# Strong-coupling expansion and local pair correlation of the Lieb–Liniger gas

The ground-state energy of one-dimensional bosons with contact repulsion determines the probability of finding two of them at the same point. That probability sets the rate of a short-range two-body process such as photoassociation. We obtain the energy from the Bethe ansatz, expand it at strong coupling, differentiate it to get the pair correlation, and apply the result to a model tube of Rb-87 atoms.

## Premises and conventions

**Hamiltonian.** $N$ identical spinless bosons of mass $m$ move on a ring of length $L$, with density $n=N/L$. The field operator obeys $[\Psi(x),\Psi^\dagger(x')]=\delta(x-x')$, and

$$
H=\frac{\hbar^2}{2m}\int_0^L dx\,\left[\partial_x\Psi^\dagger\,\partial_x\Psi+c\,\Psi^\dagger\Psi^\dagger\Psi\Psi\right],\qquad c>0. \tag{1}
$$

On symmetric $N$-particle wavefunctions this operator acts as

$$
H=\frac{\hbar^2}{2m}\left[-\sum_j\partial_j^2+2c\sum_{j<l}\delta(x_j-x_l)\right],\qquad \partial_j=\frac{\partial}{\partial x_j}. \tag{2}
$$

The pair potential is therefore $g\,\delta(x_j-x_l)$ with $g=\hbar^2c/m$, and $c$ is an inverse length.

**State and limit.** The gas is in its ground state, of energy $E$. We take $N,L\to\infty$ at fixed $n$ and $c$, and define the dimensionless coupling $\gamma$ and energy $e(\gamma)$ by

$$
\gamma=\frac{c}{n},\qquad \frac{E}{N}=\frac{\hbar^2n^2}{2m}\,e(\gamma). \tag{3}
$$

At fixed $c$, strong coupling thus means low density.

**Local pair correlation.** We define

$$
g_2(0)=\frac{\langle\Psi^\dagger(x)\Psi^\dagger(x)\Psi(x)\Psi(x)\rangle}{n^2}. \tag{4}
$$

By translation invariance it does not depend on $x$. It is non-negative, since the numerator is the squared norm of $\Psi(x)\Psi(x)$ applied to the state. A coherent state of uniform density has $g_2(0)=1$.

## Step 1. The Bethe equations

By Bose symmetry it suffices to know the wavefunction $\psi$ in the sector $x_1<x_2<\dots<x_N$, inside which the particles are free. For two neighbours with separation $r=x_{j+1}-x_j$, the relative motion in the bracket of (2) is governed by $-2\partial_r^2+2c\,\delta(r)$. Integrating the Schrödinger equation across $r=0$ shows that $\partial_r\psi$ jumps by $c\psi$. Since $\psi$ is even in $r$, the jump equals $2\partial_r\psi$ at $r=0^+$. With $2\partial_r=\partial_{j+1}-\partial_j$, the interaction becomes a boundary condition:

$$
(\partial_{j+1}-\partial_j)\psi=c\,\psi\qquad\text{at }x_{j+1}=x_j+0^+. \tag{5}
$$

We superpose plane waves over all permutations $P$ of $N$ distinct wavenumbers, called rapidities:

$$
\psi=\sum_P A_P\exp\Big(i\sum_j k_{P_j}x_j\Big),\qquad E=\frac{\hbar^2}{2m}\sum_jk_j^2 .
$$

Take a term of amplitude $A$ with rapidities $(k,q)$ in positions $(j,j+1)$, and its partner of amplitude $A'$ with these two exchanged. Condition (5) holds if $i(q-k)(A-A')=c(A+A')$, that is, if

$$
\frac{A'}{A}=\frac{k-q-ic}{k-q+ic}.
$$

The choice $A_P=\prod_{j<l}\left[1+ic/(k_{P_j}-k_{P_l})\right]$ satisfies all these relations at once, because exchanging two neighbours changes one factor in the required way and permutes the rest.

Periodicity requires $\psi(0,x_2,\dots,x_N)=\psi(x_2,\dots,x_N,L)$. Moving $k_j$ from the first position to the last exchanges it once with every other rapidity and supplies a phase $e^{ik_jL}$. The product of these factors must be 1, so

$$
e^{ik_jL}=\prod_{l\ne j}\frac{k_j-k_l+ic}{k_j-k_l-ic}.
$$

For real $u$ we have $(u+ic)/(u-ic)=-\exp[-2i\arctan(u/c)]$. Taking logarithms gives

$$
k_jL+2\sum_{l}\arctan\frac{k_j-k_l}{c}=2\pi I_j, \tag{6}
$$

where the $I_j$ are integers for odd $N$ and half-odd integers for even $N$.

By the Yang–Yang theorem, for $c>0$ each set of distinct $I_j$ gives a unique real solution, which varies continuously with $c$. As $c\to\infty$, (6) reduces to $k_j=2\pi I_j/L$, and the energy is lowest for the consecutive values $I_j=-(N-1)/2,\dots,(N-1)/2$. The bosonic ground state is nodeless and hence nondegenerate at every $c$, so no other level crosses it. The same $I_j$ therefore label the ground state at finite $c$.

## Step 2. The Lieb integral equation

We take as a premise that, in the thermodynamic limit, the ground-state rapidities fill an interval $[-Q,Q]$ with a continuous density, $L\rho(k)\,dk$ of them lying in $dk$. The $I_j$ increase by one from each rapidity to the next, so $dI/dk=L\rho(k)$. Replacing the sum in (6) by an integral, differentiating with respect to $k$ and dividing by $L$ gives

$$
2\pi\rho(k)=1+\int_{-Q}^{Q}\frac{2c\,\rho(q)}{c^2+(k-q)^2}\,dq .
$$

The density is $n=\int\rho\,dk$, and the energy per length is $E/L=(\hbar^2/2m)\int k^2\rho\,dk$, both integrals running over $[-Q,Q]$.

Now set $k=Qs$, $\lambda=c/Q$ and $f(s)=\rho(Qs)$. The equation becomes

$$
f(s)=\frac1{2\pi}+\frac1\pi\int_{-1}^{1}\frac{\lambda\,f(t)}{\lambda^2+(s-t)^2}\,dt . \tag{7}
$$

Define the moments $M_p=\int_{-1}^1s^pf(s)\,ds$. Then $n=QM_0$ and $E/L=(\hbar^2/2m)Q^3M_2$, and (3) gives

$$
\gamma=\frac{\lambda}{M_0},\qquad e=\frac{M_2}{M_0^3}=\frac{M_2}{M_0}\,\frac{\gamma^2}{\lambda^2}. \tag{8}
$$

Write the integral term of (7) as $\mathcal T f$. Its kernel is positive, and the integral of the kernel over $t$ is largest at $s=0$, where it equals $(2/\pi)\arctan(1/\lambda)<1$. Thus $\mathcal T$ is a contraction in the maximum norm. Equation (7) has a unique solution, which stays bounded as $\lambda\to\infty$. The solution is even, because $f(-s)$ solves the same equation, and so $M_1=0$.

## Step 3. Expansion at large λ

Since $|s-t|\le2$, the expansion

$$
\frac{\lambda}{\lambda^2+(s-t)^2}=\frac1\lambda-\frac{(s-t)^2}{\lambda^3}+O(\lambda^{-5})
$$

holds uniformly on the interval. Inserting it in (7) and using $M_1=0$ gives

$$
f(s)=\frac1{2\pi}+\frac{M_0}{\pi\lambda}-\frac{s^2M_0+M_2}{\pi\lambda^3}+O(\lambda^{-5}).
$$

Integrating this with the weights $1$ and $s^2$ yields two equations for the two moments:

$$
M_0=\frac1\pi+\frac{2M_0}{\pi\lambda}-\frac{1}{\pi\lambda^3}\left(\frac23M_0+2M_2\right)+O(\lambda^{-5}), \tag{9}
$$

$$
M_2=\frac1{3\pi}+\frac{2M_0}{3\pi\lambda}-\frac{1}{\pi\lambda^3}\left(\frac25M_0+\frac23M_2\right)+O(\lambda^{-5}). \tag{10}
$$

Subtract one third of (9) from (10). The first two terms and the $M_2$ term on the right cancel, and $\frac25-\frac29=\frac8{45}$ leaves

$$
\frac{M_2}{M_0}=\frac13\left[1-\frac{8}{15\pi\lambda^3}+O(\lambda^{-5})\right]. \tag{11}
$$

By (11), replacing $M_2$ with $M_0/3$ in (9) changes that equation at order $\lambda^{-6}$, which is within its remainder. We make this replacement, multiply by $\pi\lambda/M_0$ and use $\lambda/M_0=\gamma$:

$$
\pi\lambda=\gamma+2-\frac{4}{3\lambda^2}+O(\lambda^{-4}).
$$

The coupling enters through the combination $G=\gamma+2$. Substituting the first approximation $\lambda=G/\pi$ on the right gives

$$
\pi\lambda=G\left[1-\frac{4\pi^2}{3G^3}+O(G^{-5})\right]. \tag{12}
$$

## Step 4. The energy

Insert (11) and (12) in (8). The ratio $M_2/M_0$ contributes a relative correction $-8\pi^2/(15G^3)$, and the factor $\lambda^{-2}$ contributes $+8\pi^2/(3G^3)$. Adding them,

$$
e(\gamma)=\frac{\pi^2}{3}\,\frac{\gamma^2}{G^2}\left[1+\frac{32\pi^2}{15G^3}+O(G^{-5})\right]. \tag{13}
$$

With $\gamma^2/G^2=(1+2/\gamma)^{-2}=1-4/\gamma+12/\gamma^2-32/\gamma^3+\dots$, this becomes the strong-coupling series

$$
\boxed{e(\gamma)=\frac{\pi^2}{3}\left[1-\frac4\gamma+\frac{12}{\gamma^2}+32\left(\frac{\pi^2}{15}-1\right)\frac1{\gamma^3}+O(\gamma^{-4})\right]} \tag{14}
$$

At $\gamma\to\infty$ the density is $\rho=1/(2\pi)$ and $Q=\pi n$. The rapidities then form the Fermi sea of free spinless fermions, whose energy is the limit $e=\pi^2/3$.

The next step needs the derivative of these expansions, so we check that they may be differentiated. The kernel of (7) is analytic in $1/\lambda$ in a complex neighbourhood of zero, where $\mathcal T$ has norm below 1. The Neumann series for $f$ converges uniformly there, which makes $M_0$ and $M_2$ analytic in $1/\lambda$. The relation $1/\gamma=M_0/\lambda$ has the nonzero slope $1/\pi$ at the origin and so has an analytic inverse. Hence $e$ is analytic in $1/\gamma$ near zero, and (13) and (14) may be differentiated term by term.

## Step 5. The pair correlation

The ground state is nondegenerate, so the Hellmann–Feynman theorem applies. Differentiating (1) with respect to $c$ at fixed $N$ and $L$, and using (4), gives

$$
\frac{\partial E}{\partial c}=\left\langle\frac{\partial H}{\partial c}\right\rangle=\frac{\hbar^2}{2m}\,L\,n^2\,g_2(0).
$$

The energy is the minimum over normalised states of an expression linear in $c$, so it is concave in $c$. The derivatives of a convergent sequence of concave functions converge to the derivative of the limit wherever that limit is differentiable. We may therefore take the thermodynamic limit first and differentiate (3), with $\partial\gamma/\partial c=1/n$:

$$
\frac{\partial E}{\partial c}=N\,\frac{\hbar^2n^2}{2m}\,\frac1n\,\frac{de}{d\gamma}=\frac{\hbar^2}{2m}\,L\,n^2\,\frac{de}{d\gamma}.
$$

Comparing the two expressions gives

$$
\boxed{g_2(0)=\frac{de}{d\gamma}} \tag{15}
$$

This relation does not use the strong-coupling expansion. Applied to (14), it gives

$$
\boxed{g_2(0)=\frac{4\pi^2}{3\gamma^2}\left[1-\frac6\gamma+\left(24-\frac{8\pi^2}{5}\right)\frac1{\gamma^2}+O(\gamma^{-3})\right]} \tag{16}
$$

The pair correlation thus vanishes as $4\pi^2/(3\gamma^2)$. The interaction energy per particle, which by (1) is $(\hbar^2n^2/2m)\,\gamma\,g_2(0)$, falls as $1/\gamma$ at fixed density.

Cutting (14) after $12/\gamma^2$ leaves the factor $1-6/\gamma$ in (16). That factor is negative for $\gamma<6$, so this truncation cannot represent the non-negative $g_2(0)$ there. We can instead keep $G$ unexpanded. The derivatives of $\gamma^2/G^2$ and $\gamma^2/G^5$ are $4\gamma/G^3$ and $\gamma(4-3\gamma)/G^6$, so (13) gives

$$
g_2(0)=\frac{4\pi^2\gamma}{3G^3}-\frac{32\pi^4}{45}\,\frac{\gamma(3\gamma-4)}{G^6}+O(G^{-6}). \tag{17}
$$

To evaluate (15) without expanding, let a prime denote $d/d\lambda$. Differentiating (7) gives $(1-\mathcal T)f'=\mathcal T'f$, a linear equation for $f'$ and hence for $M_0'$ and $M_2'$. Dividing $e'$ by $\gamma'$, both taken from (8), gives

$$
g_2(0)=\frac{M_0M_2'-3M_2M_0'}{M_0^2\,(M_0-\lambda M_0')}. \tag{18}
$$

Equations (15) and (18) hold for the uniform gas (1) at zero temperature in the thermodynamic limit. Equations (13), (14), (16) and (17) are expansions about $\gamma=\infty$ under the same premises.

## Numerical illustration: photoassociation in Rb-87 tubes

We model each tube as a uniform gas, with three further premises.

1. The atoms occupy the ground state $\phi$ of a transverse harmonic trap of frequency $\nu_\perp$. The three-dimensional field is $\Phi=\phi(r_\perp)\Psi(x)$, with $|\phi|^2=e^{-r_\perp^2/a_\perp^2}/(\pi a_\perp^2)$ and $a_\perp^2=\hbar/(2\pi\nu_\perp m)$.
2. The interaction is a contact potential of strength $4\pi\hbar^2a/m$, with scattering length $a$, averaged over this transverse state.
3. Photoassociation removes pairs locally, with $dN/dt=-K_3\int d^3r\,\langle\Phi^\dagger\Phi^\dagger\Phi\Phi\rangle$. This defines the atom-loss coefficient $K_3$. We work to first order in $K_3$, so the average is taken in the ground state.

The interaction and the loss both contain the transverse integral $\int|\phi|^4\,d^2r_\perp=1/(2\pi a_\perp^2)$. It gives $g=2\hbar^2a/(ma_\perp^2)$ and $dn/dt=-K_1n^2g_2(0)$, where

$$
c=\frac{2a}{a_\perp^2},\qquad K_1=\frac{K_3}{2\pi a_\perp^2}.
$$

The initial loss rate per atom is therefore

$$
\Gamma=-\frac1n\frac{dn}{dt}=K_1\,n\,g_2(0). \tag{19}
$$

So $g_2(0)$ is the factor by which the rate is reduced from that of a coherent state of the same density.

We take $m=$ 86.91 amu and assume the model parameters $\nu_\perp=$ 50 kHz, $a=$ 5 nm and $K_3=$ 10⁻¹³ cm³/s. They give $a_\perp=$ 48.2 nm, $c=$ 4.30 µm⁻¹ and $K_1=$ 6.84 µm/s. The densities and rates below rest on these assumed values and belong to the model, while $g_2(0)$ is fixed by $\gamma$.

We vary $\gamma$ from 5 to 11 by changing the density $n=c/\gamma$. At each value, (7) is solved by 16-point Fejér quadrature, with $\lambda$ adjusted until (8) returns the required $\gamma$. The rate $\Gamma$ uses $g_2(0)$ from (18).

| $\gamma$ | $\lambda$ | $n$ (µm⁻¹) | $g_2(0)$ from (18) | $g_2(0)$ from (17) | $4\pi^2/(3\gamma^2)$ | $\Gamma$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 5 | 2.16 | 0.860 | 0.165 | 0.159 | 0.526 | 0.973 |
| 7 | 2.82 | 0.614 | 0.113 | 0.111 | 0.269 | 0.475 |
| 9 | 3.47 | 0.478 | 0.0818 | 0.0809 | 0.162 | 0.267 |
| 11 | 4.12 | 0.391 | 0.0617 | 0.0613 | 0.109 | 0.165 |

The leading term $4\pi^2/(3\gamma^2)$ exceeds the numerical solution by a factor of 3.18 in the first row and 1.76 in the last. Equation (17) lies below the numerical solution, by 3.6 % in the first row and 0.63 % in the last.

Compared with the series (16) cut after one, two or three terms, the form (17) follows the numerical solution much more closely, as the plot of $g_2(0)$ against $\gamma$ shows, with the four tabulated values of (18) as points. The leading term lies above these points, while the two-term and three-term forms lie below them, and the two-term form turns negative for $\gamma<6$. All three truncations approach the numerical values as $\gamma$ grows from 5 to 11.

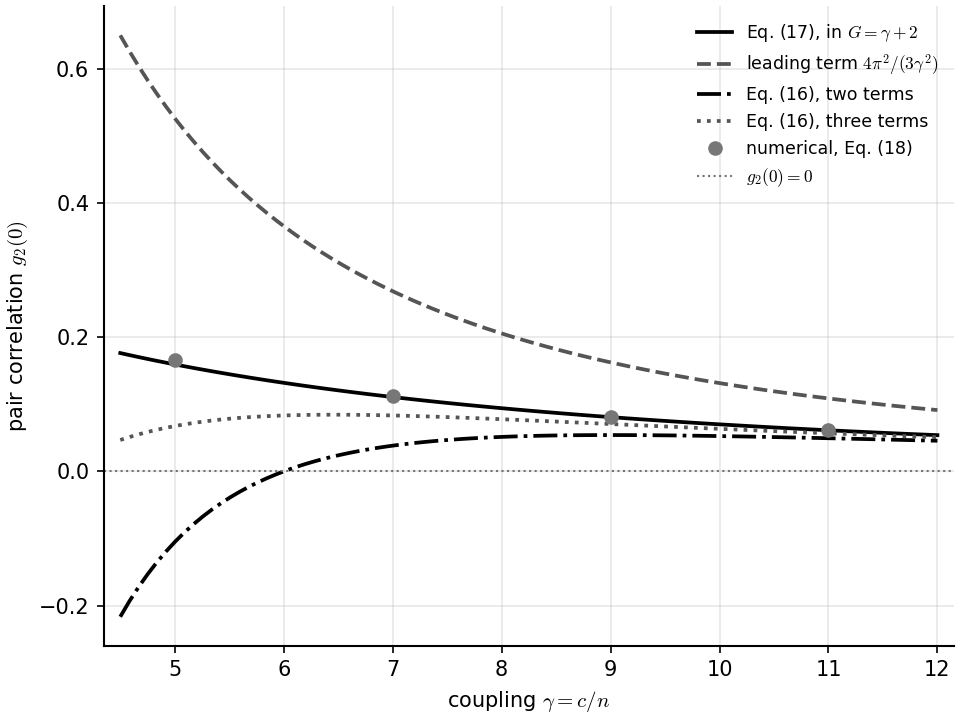

Relative to a coherent state of the same density, photoassociation is slower by a factor of 6.05 at $\gamma=$ 5 and by a factor of 16.2 at $\gamma=$ 11. At fixed $c$, the leading term would give $\Gamma\propto\gamma^{-3}$ and a drop by a factor of 10.6 across this range. With (18), the loss rate per atom drops by the smaller factor 5.89, the product of 2.2 from the lower density and 2.68 from the reduced pair correlation.